\section*{Competing interactions at an air--water interface: response of the lambda line}

\subsection*{Problem}

Discs of diameter $\sigma$ move in the plane of a flat air--water interface, with number density $\rho$ and coverage $\eta=\pi\rho\sigma^2/4$. Their interaction is modelled by a hard core and the tail
\begin{equation}
w(r)=-E\,\frac{e^{-z_1r}}{r}+A\,\frac{e^{-z_2r}}{r},\qquad z_1>z_2>0,\quad E>A>0 .
\label{eq:tail}
\end{equation}
The tail is used for all $r>0$, inside the core as well, and its parameters do not depend on $\rho$ or on the temperature $T$. The free energy is that of the random phase approximation with a structureless, that is local, reference:
\begin{equation}
F[\rho]=\int f_{\rm ref}(\rho(\mathbf r))\,d^2r+\frac12\iint\rho(\mathbf r)\,w(|\mathbf r-\mathbf r'|)\,\rho(\mathbf r')\,d^2r\,d^2r' .
\label{eq:F}
\end{equation}
The reference surface pressure is given the scaled-particle form $\beta P_{\rm ref}=\rho/(1-\eta)^2$, with $\beta=1/k_BT$.

The assumed parameters are $\sigma=50$~nm, $1/z_1=50$~nm, $1/z_2=100$~nm, $E=3.5$~eV\,nm and $A=1.0$~eV\,nm. All numerical results belong to this model. The initial state has $T=300$~K and $\eta=0.15$.

\begin{enumerate}
\item[(a)] Find the position $k_*$ and height $S_*$ of the peak of the structure factor, and the temperature $T_\lambda$ at which the peak diverges.
\item[(b)] Each of $A$, $E$, $z_1$, $z_2$ is raised in turn by 5\%, the other three being fixed. How do $k_*$, $T_\lambda$ and $S_*$ respond?
\item[(c)] What happens when the layer is cooled, and when it is compressed?
\item[(d)] Salt is added to the water. Assume that its concentration $c$ acts on $z_2$ and on no other parameter, with $z_2^2\propto c$. Locate the Lifshitz point and find which instability the layer meets first.
\item[(e)] How does the peak move if the same tail acts in three dimensions?
\end{enumerate}
In (b) to (e), predict the sign before calculating the size.

\subsection*{(a) The peak and the lambda line}

We use the transform $\hat w(k)=\int w(r)e^{-i\mathbf k\cdot\mathbf r}d^2r=2\pi\int_0^\infty r\,w(r)J_0(kr)\,dr$ and write $D(k)=-\hat w(k)$. The integral $\int_0^\infty e^{-zr}J_0(kr)\,dr=(k^2+z^2)^{-1/2}$ gives
\begin{equation}
D(k)=2\pi\left[\frac{E}{\sqrt{k^2+z_1^2}}-\frac{A}{\sqrt{k^2+z_2^2}}\right].
\label{eq:D}
\end{equation}
By Eq.~\eqref{eq:F}, a weak density wave $\delta\rho\cos(\mathbf k\cdot\mathbf r)$ costs the free energy $\tfrac14\delta\rho^2[f_{\rm ref}''-D(k)]$ per unit area. Thus $D$ measures the energy gained by forming the wave. The uniform layer is stable against small waves while the bracket is positive for every $k$, and equipartition then yields
\begin{equation}
\frac1{S(k)}=\frac1{S_{\rm ref}}-\rho\beta D(k),\qquad
\frac1{S_{\rm ref}}=\beta\rho f_{\rm ref}''=\beta\frac{\partial P_{\rm ref}}{\partial\rho}=\frac{1+\eta}{(1-\eta)^3}.
\label{eq:S}
\end{equation}
Since $S_{\rm ref}$ does not depend on $k$, the peak of $S$ lies at the maximum of $D$. The slope is
\begin{equation}
\frac{dD}{d(k^2)}=\pi\left[\frac{A}{(k^2+z_2^2)^{3/2}}-\frac{E}{(k^2+z_1^2)^{3/2}}\right].
\label{eq:slope}
\end{equation}
Define two numbers between 0 and 1,
\begin{equation}
t=\left(\frac AE\right)^{2/3},\qquad y=\frac{z_2^2}{z_1^2}.
\end{equation}
The slope is positive when $(k^2+z_2^2)/(k^2+z_1^2)<t$. This ratio rises monotonically from $y$ to 1 as $k$ grows. For $t\le y$ the maximum of $D$ therefore lies at $k=0$. For $t>y$, which is the condition $A/z_2^3>E/z_1^3$, there is a single maximum at
\begin{equation}
k_*^2=z_1^2\,\frac{t-y}{1-t}=\frac{A^{2/3}z_1^2-E^{2/3}z_2^2}{E^{2/3}-A^{2/3}} .
\label{eq:kstar}
\end{equation}
There $k_*^2+z_1^2=z_1^2(1-y)/(1-t)$, and $k_*^2+z_2^2$ is $t$ times as large. Substitution in Eq.~\eqref{eq:D} gives $D_*=D(k_*)$, to be compared with $D(0)$:
\begin{equation}
D_*=\frac{2\pi E}{z_1}\,\frac{(1-t)^{3/2}}{\sqrt{1-y}},\qquad
D(0)=\frac{2\pi E}{z_1}\left(1-\frac{t^{3/2}}{\sqrt y}\right).
\label{eq:Dstar}
\end{equation}
The lambda line is the locus $1/S(k_*)=0$ with $k_*>0$, and the spinodal is the locus $1/S(0)=0$. Hence
\begin{equation}
k_BT_\lambda=\rho S_{\rm ref}D_*,\qquad k_BT_s=\rho S_{\rm ref}D(0),\qquad
S_*=\frac{S_{\rm ref}}{1-T_\lambda/T},
\label{eq:lambda}
\end{equation}
where the last formula requires $T>T_\lambda$. For $t>y$ we have $D_*>D(0)$, so $T_\lambda>T_s$ at every coverage: the divergence at $k_*$ preempts the spinodal. If $D(0)\le0$, there is no spinodal at positive temperature.

The initial state has $t=0.434$ and $y=0.250$, so the peak is at finite wave number, $k_*\sigma=0.570$. The corresponding period is $2\pi/k_*=551$~nm. Further, $T_\lambda=256$~K and $T_s=223$~K, both below $T$. The uniform layer is stable against small waves, with $S_{\rm ref}=0.534$ and $S_*=3.65$.

\subsection*{(b) Changing the tail}

\paragraph{Prediction.} Two rules decide the signs as long as $t>y$ and $t<1$. A change that raises $D(k)$ at every $k$ raises its maximum, and with it $T_\lambda$ and $S_*$. A change that raises the slope \eqref{eq:slope} at every $k$ moves the zero of the slope, and hence the peak, to larger $k$.

A larger $A$ lowers $D$ and raises the slope: the stronger repulsion opposes every density wave, and long waves most. So $T_\lambda$ falls and $k_*$ rises. A larger $E$ raises $D$ and lowers the slope, with the opposite result. A larger $z_1$ weakens the attractive term in both Eq.~\eqref{eq:D} and Eq.~\eqref{eq:slope}, so it acts in the direction of a smaller $E$. A larger $z_2$ weakens the repulsive term in both, so it acts in the direction of a smaller $A$. In all four cases $k_*$ and $T_\lambda$ move in opposite directions.

\paragraph{Calculation.} We differentiate the logarithms of Eqs.~\eqref{eq:kstar} and \eqref{eq:Dstar}, using $dt=\tfrac23t\,d\ln(A/E)$ and $dy=2y\,d\ln(z_2/z_1)$. At fixed coverage $T_\lambda\propto D_*$, and so
\begin{equation}
d\ln k_*=\frac{t(1-y)}{3(1-t)(t-y)}\,d\ln\frac AE+\frac{t\,d\ln z_1-y\,d\ln z_2}{t-y},
\label{eq:dk}
\end{equation}
\begin{equation}
d\ln T_\lambda=\frac{d\ln E-t\,d\ln A}{1-t}-\frac{d\ln z_1-y\,d\ln z_2}{1-y}.
\label{eq:dT}
\end{equation}
Because $0<y<t<1$, every coefficient has the predicted sign. At fixed $T$ and $\eta$, Eq.~\eqref{eq:lambda} gives the response of the peak height,
\begin{equation}
d\ln S_*=G\,d\ln T_\lambda,\qquad G=\frac{T_\lambda}{T-T_\lambda}.
\label{eq:G}
\end{equation}
In the initial state a small relative change of $T_\lambda$ is amplified by $G=5.83$.

The table lists the coefficients for each parameter $p$. Its last three columns give the effect of the finite step of 5\%, recalculated from Eqs.~\eqref{eq:kstar}--\eqref{eq:lambda}; the initial peak height is 3.65.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ & $\partial\ln k_*/\partial\ln p$ & $\partial\ln T_\lambda/\partial\ln p$ & change of $k_*$ & change of $T_\lambda$ & new $S_*$\\
\hline
$A$ & $+1.04$ & $-0.77$ & $+5.2\%$ & $-3.8\%$ & $2.99$\\
$E$ & $-1.04$ & $+1.77$ & $-5.0\%$ & $+8.9\%$ & $7.57$\\
$z_1$ & $+2.36$ & $-1.33$ & $+11.4\%$ & $-6.2\%$ & $2.68$\\
$z_2$ & $-1.36$ & $+0.33$ & $-7.2\%$ & $+1.8\%$ & $4.06$\\
\hline
\end{tabular}
\end{center}

In this state the peak position responds most strongly to $z_1$, and $T_\lambda$ most strongly to $E$. Two checks follow from Eqs.~\eqref{eq:dk} and \eqref{eq:dT}. Multiplying $E$ and $A$ by a common factor leaves $k_*$ unchanged and multiplies $T_\lambda$ by that factor. Multiplying $z_1$ and $z_2$ by a common factor multiplies $k_*$ by it and divides $T_\lambda$ by it.

A large enough increase of $E$ brings the layer to the lambda line without cooling. Since $D_*\propto(E^{2/3}-A^{2/3})^{3/2}$, the required value $E_\lambda$ obeys
\begin{equation}
\frac{E_\lambda}{E}=\left[t+(1-t)\left(\frac{T}{T_\lambda}\right)^{2/3}\right]^{3/2},
\end{equation}
with $t$ and $T_\lambda$ taken in the initial state. This is an increase of 9.6\%, after which the peak is still at finite wave number, $k_*\sigma=0.517$.

\subsection*{(c) Cooling and compression}

\paragraph{Prediction.} Neither $T$ nor $\eta$ enters $D(k)$, so the peak does not move. Cooling increases the tail term in Eq.~\eqref{eq:S} and leaves the reference term unchanged, so the peak grows. Compression has two opposing effects: the tail term grows in proportion to $\rho$, and the reference becomes stiffer. The product $\rho S_{\rm ref}$ vanishes both for $\eta\to0$ and for $\eta\to1$. We therefore expect $T_\lambda$ to rise on compression of a dilute layer and to fall on compression of a dense one.

\paragraph{Calculation.} Equation~\eqref{eq:lambda} gives $\partial\ln S_*/\partial\ln T=-G$. Cooling by 5\%, to 285~K, raises $S_*$ from 3.65 to 5.26.

For compression we write out the lambda line and differentiate it:
\begin{equation}
k_BT_\lambda=\frac{4D_*}{\pi\sigma^2}\,\frac{\eta(1-\eta)^3}{1+\eta},\qquad
\frac{\partial\ln T_\lambda}{\partial\ln\eta}=\frac{1-4\eta-3\eta^2}{1-\eta^2}.
\label{eq:eta}
\end{equation}
The response changes sign at
\begin{equation}
\eta_c=\frac{\sqrt7-2}{3}=0.215,
\end{equation}
whatever the parameters of the tail. The initial coverage is below $\eta_c$, and the coefficient is $+0.340$. The top of the lambda line lies at 274~K, below $T$, so compression at this temperature does not make the uniform layer unstable.

The peak height also contains the factor $S_{\rm ref}$, so that
\begin{equation}
\frac{\partial\ln S_*}{\partial\ln\eta}=\frac{G\,(1-4\eta-3\eta^2)-\eta(4+2\eta)}{1-\eta^2},
\end{equation}
with $G$ evaluated at the coverage in question. This equals $+1.32$ initially but is negative at $\eta_c$. The peak is therefore highest before the top of the lambda line is reached, at $\eta=0.199$. Doubling the initial coverage changes $T_\lambda$ by $-1.2\%$, while $S_*$ falls to 1.69.

\subsection*{(d) Adding salt: the Lifshitz point}

\paragraph{Prediction.} Salt raises $z_2$, so by (b) the period lengthens and $T_\lambda$ rises. Since $y$ grows at fixed $t$, the peak reaches $k=0$ at a finite concentration. There $D_*=D(0)$, and the lambda line must merge with the spinodal.

\paragraph{Calculation.} Let $c_0$ and $y_0$ be the initial values, so that $y=y_0c/c_0$. The condition $y=t$ is met at $c_L=c_0t/y_0=1.74\,c_0$. For $c\le c_L$, Eq.~\eqref{eq:kstar} becomes
\begin{equation}
k_*=z_1\sqrt{\frac{t}{1-t}}\left(1-\frac{c}{c_L}\right)^{1/2},
\end{equation}
so the period diverges as $(c_L-c)^{-1/2}$. To see how the two lines merge, expand Eq.~\eqref{eq:Dstar} in $\delta=t-y=t(1-c/c_L)$:
\begin{align}
\frac{z_1D_*}{2\pi E}&=1-t-\frac\delta2+\frac{3\delta^2}{8(1-t)}+O(\delta^3),\\
\frac{z_1D(0)}{2\pi E}&=1-t-\frac\delta2-\frac{3\delta^2}{8t}+O(\delta^3).
\end{align}
The linear terms agree, so $T_\lambda(c)$ and $T_s(c)$ meet tangentially:
\begin{equation}
\frac{T_\lambda-T_s}{T_\lambda}=\frac{3t}{8(1-t)^2}\left(1-\frac c{c_L}\right)^2+O(\delta^3).
\end{equation}
The prefactor is 0.507.

For $c>c_L$ the first instability on cooling is the spinodal. It depends on $\eta$ through the same factor as Eq.~\eqref{eq:eta}, so its top, the gas--liquid critical point, lies at $\eta_c$. As $c$ is lowered, the line of critical points ends at $c_L$, where it joins the line formed by the tops of the lambda lines. This junction is the Lifshitz point:
\begin{equation}
c=c_L,\qquad\eta=\eta_c,\qquad
k_BT_L=\frac{8E(1-t)}{z_1\sigma^2}\,\frac{\eta_c(1-\eta_c)^3}{1+\eta_c},
\end{equation}
which gives $T_L=315$~K. At $c_L$ the $k^2$ term of $D$ vanishes, leaving $D(k)=D(0)[1-3k^4/(8tz_1^4)+O(k^6)]$. At the Lifshitz point the structure factor therefore diverges for $k\to0$ as
\begin{equation}
S(k)\simeq\frac{8t}{3}\,S_{\rm ref}\left(\frac{z_1}{k}\right)^4 .
\end{equation}

Now add salt at fixed $T$ and $\eta$. The uniform layer loses stability when the maximum of $z_1D(k)/2\pi E$ reaches
\begin{equation}
b=\frac{z_1k_BT}{2\pi E\rho S_{\rm ref}} .
\end{equation}
That maximum grows with $c$ and passes through $1-t$ at $c_L$. An initially stable layer thus meets the lambda line if $b<1-t$. If $b>1-t$, it is still stable at $c_L$ and meets the spinodal instead, provided that this happens within the range $y<1$. Solving Eq.~\eqref{eq:Dstar} for the two thresholds gives
\begin{equation}
y_\lambda=1-\frac{(1-t)^3}{b^2},\qquad y_s=\frac{t^3}{(1-b)^2}.
\end{equation}
At the initial coverage $b=0.576$ exceeds $1-t=0.566$. The peak slides to $k=0$ without diverging, and the spinodal is reached at $c=1.82\,c_0$. At the coverage $\eta_c$ and the same temperature, $b=0.539$ is smaller than $1-t$. The lambda line is then reached first, at $c=1.50\,c_0$, and the unstable wave has a period of 983~nm. Although the coverage does not move the peak, it decides which instability the salt produces.

The tangential merging of $T_\lambda$ with $T_s$ at $c_L$ lies below $T=300$~K for $\eta=0.15$ and above it for $\eta_c=0.215$. The figure shows, for these two coverages and at fixed $E$, $A$ and $z_1$, the spinodal and the temperature of the first instability on cooling, which is $T_\lambda$ for $c<c_L$ and $T_s$ beyond. Adding salt moves the layer to the right along the horizontal line, so it meets the lambda line at $c=1.50\,c_0$ for the higher coverage and the spinodal at $c=1.82\,c_0$ for the lower one.

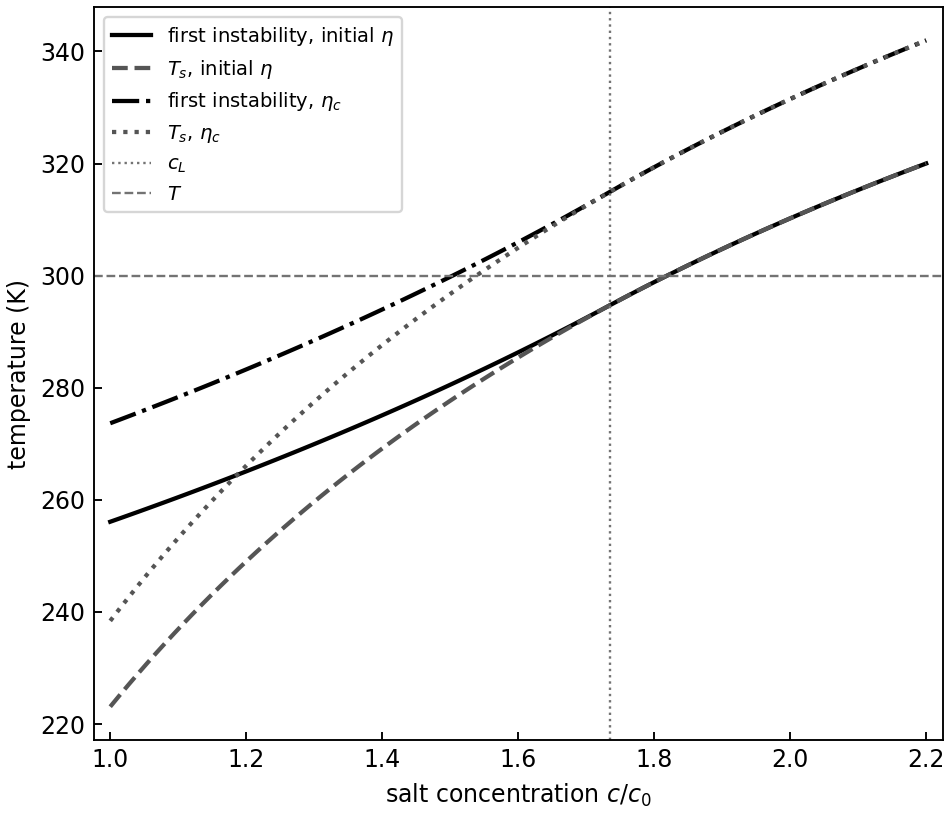

\subsection*{(e) The same tail in three dimensions}

\paragraph{Prediction.} In $n$ dimensions the $k^2$ term of $D(k)$ is $(k^2/2n)\int r^2w(r)\,d^nr$. The maximum moves away from $k=0$ when this second moment becomes positive. Going from two to three dimensions adds a factor $r$ to the volume element, which gives more weight to the longer-ranged repulsion. The change should act like a larger $A$: a weaker repulsion suffices for a peak, and the given tail has a larger $k_*$.

\paragraph{Calculation.} The three-dimensional transform gives
\begin{equation}
D(k)=4\pi\left[\frac{E}{k^2+z_1^2}-\frac{A}{k^2+z_2^2}\right].
\end{equation}
Its slope is positive when $(k^2+z_2^2)/(k^2+z_1^2)<\sqrt{A/E}$. The argument of (a) carries over with $t$ replaced by $\sqrt{A/E}$:
\begin{equation}
k_*^2=\frac{\sqrt A\,z_1^2-\sqrt E\,z_2^2}{\sqrt E-\sqrt A}\qquad\text{for}\qquad\frac{A}{z_2^4}>\frac{E}{z_1^4}.
\end{equation}
Because $A<E$, we have $\sqrt{A/E}>t$, and the right side of Eq.~\eqref{eq:kstar} increases with $t$. The peak thus moves outward as predicted, from $k_*\sigma=0.570$ to $0.782$, a rise of 37\%. The amplitude $A$ above which a peak exists falls from $E(z_2/z_1)^3=0.438$~eV\,nm at the interface to $E(z_2/z_1)^4=0.219$~eV\,nm in three dimensions. For amplitudes between these values, the same tail produces a lambda line in three dimensions and a spinodal as the first instability at the interface.